Electron-driven relaxation and the saturation intensity of a metallic glass

QUESTION

Two model glasses carry a longitudinal sound wave of frequency ν = 0.5 GHz at T = 0.1 K. Glass M is a metallic model glass of the amorphous Ni–P kind. Glass I is an insulating model glass of the amorphous silica kind. To isolate the part played by the conduction electrons, both are given the same assumed mass density ρ = 4000 kg/m³, sound speeds v_l = 5000 m/s and v_t = 3000 m/s, and deformation potentials γ_l = 1 eV and γ_t = 0.6 eV. Glass M also has an assumed dimensionless electron coupling K = 0.001. All results below belong to these models.

Find the saturation intensity J_c of each glass. Then predict the sign and size of its response when (1) the temperature is doubled, (2) the frequency is doubled, (3) the electronic density of states is halved, (4) the electrons become superconducting, (5) the deformation potentials are doubled. Finally, (6) predict how the attenuation responds to a stronger wave.

PREMISES AND CONVENTIONS

A tunnelling system has the Hamiltonian ½(Δσ_z + Δ0σ_x) and the splitting E = √(Δ² + Δ0²). A strain e adds γeσ_z, so γ is half the derivative of Δ with respect to strain. Each phonon branch couples through its strain amplitude with a γ that does not depend on direction, and the phonons have linear dispersion. Electrons add σ_z(V/N)Σ c†_k c_k′, summed over k, k′ and spin, with N the number of sites. The density of states ρ_F, per spin and site, is constant near the Fermi level, and K = 4(ρ_F V)². Tunnelling systems do not interact with each other. Both baths are in equilibrium and act to second order in the coupling.

The resonant systems are taken as symmetric, Δ = 0, so that Δ0 = E = hν. Their energies are spread uniformly around hν. "Attenuation" means the resonant attenuation by these systems.

STEP 1. THE TWO RELAXATION RATES

In the energy eigenbasis the squared off-diagonal element of σ_z is (Δ0/E)². This factor multiplies every transition rate.

Electrons. When the tunnelling system drops by E, an electron rises from ε to ε + E. With the Fermi function n(ε), the available phase space is

∫ n(ε)[1 − n(ε + E)] dε = E/(1 − exp(−E/k_BT)).

The upward transition has the same expression multiplied by exp(−E/k_BT). The two add up to E coth(E/2k_BT). Fermi's golden rule, with a factor 2 for spin, gives

Γ_e = (πK/ħ)(Δ0²/E) coth(E/2k_BT).

For E ≪ 2k_BT this becomes Γ_e = (2πK k_BT/ħ)(Δ0/E)², the Korringa form, linear in T.

Phonons. One mode of branch s in a volume 𝒱 has the squared strain amplitude ħω/(2ρ𝒱v_s²), and the density of modes is 𝒱ω²/(2π²v_s³). Emission carries the factor n_ph + 1 and absorption the factor n_ph, which add up to coth(E/2k_BT). Hence

Γ_ph = A Δ0² E coth(E/2k_BT)/(2πρħ⁴), with A = γ_l²/v_l⁵ + 2γ_t²/v_t⁵.

The thermal factor is the same in both rates, so it cancels from their ratio:

r = Γ_e/Γ_ph = (E*/E)², with E* = √(2π²ρħ³K/A).

STEP 2. FROM RATE TO SATURATION INTENSITY

For Δ = 0 the coupling to both baths is purely off-diagonal. The populations then relax at the rate Γ = 1/T1, the sum of the upward and downward rates, and the coherence decays at half that rate, so T2 = 2T1.

A strain e0 cos ωt drives the system with the Rabi frequency Ω = γ_l e0/ħ. The steady state of the Bloch equations at detuning δ gives an attenuation proportional to

T2/(1 + δ²T2² + Ω²T1T2).

Integration over the uniformly spread detunings gives

α = α0/√(1 + J/J_c),

where α0 is the low-intensity value and J = J_c means Ω²T1T2 = 1. The wave carries the intensity J = ½ρv_l³e0². Eliminating e0 and inserting T2 = 2T1 yields

J_c = ħ²ρv_l³Γ²/(4γ_l²).

The saturation intensity therefore grows as the square of the relaxation rate. In glass I, Γ = Γ_ph. In glass M, Γ = Γ_e + Γ_ph, so

J_c(M)/J_c(I) = (1 + r)².

STEP 3. THE STARTING POINT

With x = hν/(2k_BT) = 0.120, the rates are

Γ_ph = 8260 s⁻¹,
Γ_e = 8.27 × 10⁷ s⁻¹,
r = 1.00 × 10⁴.

The saturation intensities are

J_c(I) = 3.69 × 10⁻⁹ W/m²,
J_c(M) = 0.370 W/m²,
J_c(M)/J_c(I) = 1.00 × 10⁸.

A system in glass M returns to equilibrium faster, so a stronger wave is needed to hold its two level populations close together. The level width is consistent with the golden rule: ħΓ/E in glass M is 0.0263.

CHANGE 1. THE TEMPERATURE IS DOUBLED

Reasoning. Since E is smaller than k_BT, the number of electrons able to exchange the energy E grows nearly in proportion to T. Γ_e nearly doubles and J_c(M) rises by nearly 4. Glass I follows by the same factor, because thermal phonons enter through the same coth. The ratio of the two glasses should not move.

Calculation. Doubling T replaces x by x/2. From coth(x/2) = (1 + cosh x)/sinh x, both rates grow by

coth(x/2)/coth x = 1 + 1/cosh x.

Both saturation intensities grow by (1 + 1/cosh x)² = 3.97. This is below 4 because cosh x > 1. The ratio J_c(M)/J_c(I) stays at 1.00 × 10⁸.

The linear law in T thus does not separate the metal from the insulator at fixed frequency. What separates them is the prefactor and, as the next change shows, the dependence on frequency.

CHANGE 2. THE FREQUENCY IS DOUBLED

Reasoning. For E ≪ 2k_BT the electron rate does not depend on E, so J_c(M) should barely respond. The phonon rate varies as E³ coth(E/2k_BT), which is nearly E² in this range. Γ_ph should rise about fourfold and J_c(I) about sixteenfold. The advantage of the metal shrinks.

Calculation. With 2 coth 2x = coth x + tanh x, the electron rate grows by 1 + tanh²x and the phonon rate by 4(1 + tanh²x). Therefore

J_c(I) grows by 16(1 + tanh²x)² = 16.5,
J_c(M) grows by (1 + tanh²x)²[(r + 4)/(r + 1)]² = 1.03,
J_c(M)/J_c(I) changes by the factor 0.06254.

If the frequency is raised further, the phonon rate reaches the electron rate at E = E*, which is ν* = E*/h = 50.0 GHz. There r = 1 and the metal needs 4 times the intensity of the insulator. Because the thermal factor cancels from r, ν* does not depend on temperature.

Glass M is compared with glass I through the saturation intensity J_c as a function of frequency, at T = 0.1 K and with K and the host parameters held fixed. At low frequency J_c(M) is nearly flat while J_c(I) climbs steeply, so the wide gap between them narrows towards ν* = 50.0 GHz. Above ν* the two curves run together.

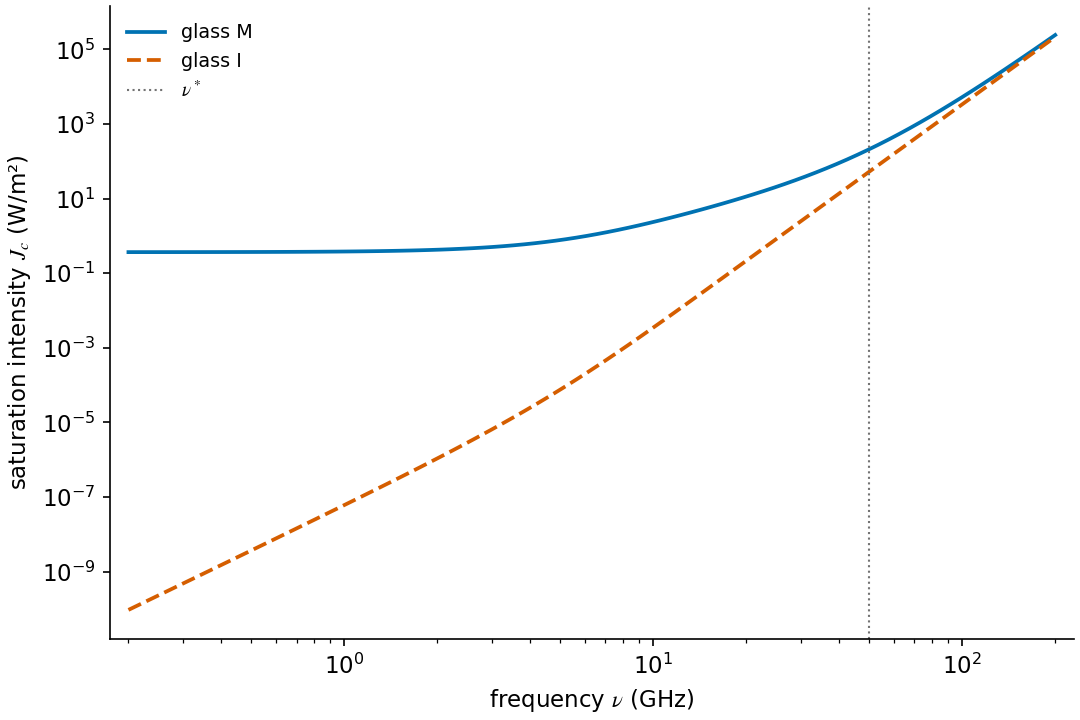

CHANGE 3. THE ELECTRONIC DENSITY OF STATES IS HALVED

Reasoning. An electron must find both an occupied initial state and an empty final state. Each supplies one factor ρ_F, so K falls to a quarter at fixed V. The saturation intensity contains the square of the rate, so J_c(M) should fall to about one sixteenth. Glass I has no electron term and stays put.

Calculation. Replacing r by r/4 in the total rate gives

J_c(M) changes by [(r/4 + 1)/(r + 1)]² = 0.06254.

The fourth power of ρ_F has two sources: the rate is quadratic in ρ_F, and the saturation intensity is quadratic in the rate.

CHANGE 4. THE ELECTRONS BECOME SUPERCONDUCTING

Glass M is replaced by a model glass S with the same K and host parameters. Its electrons are in a BCS state with an assumed gap parameter Δs = 0.05 meV at the unchanged temperature.

Reasoning. The splitting E = 0.00207 meV is below 2Δs, so a tunnelling system cannot break a pair. It can exchange energy with thermally excited quasiparticles, whose number carries the factor exp(−Δs/k_BT). The relaxation slows down and the saturation intensity falls.

Calculation. Each quasiparticle state carries the BCS density factor ε/√(ε² − Δs²). A spin-independent potential brings the coherence factor 1 − Δs²/(εε′), with ε′ = ε + E. The electron factor E coth(E/2k_BT) is replaced by

G = 2∫ dε (εε′ − Δs²)/[√(ε² − Δs²) √(ε′² − Δs²)] × [n(ε) + n(ε′) − 2n(ε)n(ε′)],

where ε runs from Δs to infinity. For E much smaller than both k_BT and Δs, the fraction tends to 1 and the bracket to 2n(1 − n). Since ∫ n(1 − n) dε = k_BT n(Δs), the result is G = 4k_BT n(Δs), and

Γ_e(S) = 4πK k_BT (Δ0/E)² / {ħ[exp(Δs/k_BT) + 1]}.

At Δs = 0 this returns the Korringa rate 2πK k_BT/ħ for Δ0 = E. At the present E, numerical integration of the full G agrees with the limiting form to within 3 percent.

The electron rate drops to 4.95 × 10⁵ s⁻¹. The saturation intensity becomes 1.37 × 10⁻⁵ W/m², which is 3.71 × 10⁻⁵ times that of glass M. It is still 3720 times that of glass I, since the remaining quasiparticles relax the systems faster than the phonons do.

The two rates become equal when

Δs = k_BT ln[4πK k_BT/(ħΓ_ph) − 1] = 0.0853 meV.

For a larger gap at this temperature, the phonons set most of the rate and J_c(S) is less than 4 times J_c(I).

CHANGE 5. BOTH DEFORMATION POTENTIALS ARE DOUBLED

Reasoning. A larger γ has two opposing effects. The wave drives the systems harder, which lowers J_c. The phonons also relax them faster, which raises J_c. In glass M the electrons set the rate and do not depend on γ, so the first effect wins and J_c(M) falls. In glass I the rate grows as γ² and J_c as γ⁴/γ² = γ², so J_c(I) rises. The same change moves the two glasses in opposite directions.

Calculation. Γ_ph grows by 4 and the denominator γ_l² grows by 4. Hence

J_c(I) grows by 16/4 = 4,
J_c(M) changes by ¼[(r + 4)/(r + 1)]² = 0.250,
J_c(M)/J_c(I) changes by the factor 0.06254.

CHANGE 6. THE WAVE IS MADE STRONGER

The intensity is raised from 0.001 W/m² to 0.1 W/m² with all else as at the start.

Reasoning. Both intensities lie far above J_c(I), where α varies as 1/√J. A hundredfold intensity should therefore cut the attenuation in glass I tenfold. Both lie below J_c(M), so glass M should lose much less.

Calculation. Inserting the two intensities in α/α0 = 1/√(1 + J/J_c) gives

glass I: α/α0 falls from 0.00192 to 1.92 × 10⁻⁴,
glass M: α/α0 falls from 0.999 to 0.887.

At the higher intensity the Rabi frequency is 3.04 × 10⁷ s⁻¹, against an angular wave frequency of 3.14 × 10⁹ s⁻¹. The drive is thus weak enough for the rotating-wave form of the Bloch equations used in Step 2.

SUMMARY OF THE RESPONSES OF J_c

Temperature doubled: M × 3.97; I × 3.97; ratio unchanged.
Frequency doubled: M × 1.03; I × 16.5; ratio falls.
Density of states halved: M × 0.06254; I unchanged; ratio falls.
Superconducting electrons: M × 3.71 × 10⁻⁵; I unchanged; ratio falls.
Deformation potentials doubled: M × 0.250; I × 4; ratio falls.

Each line combines the dependence of the two rates on the changed quantity with two facts: J_c is proportional to Γ²/γ_l² at fixed ρ and v_l, and in a metallic glass Γ contains the electron rate Γ_e in addition to the phonon rate.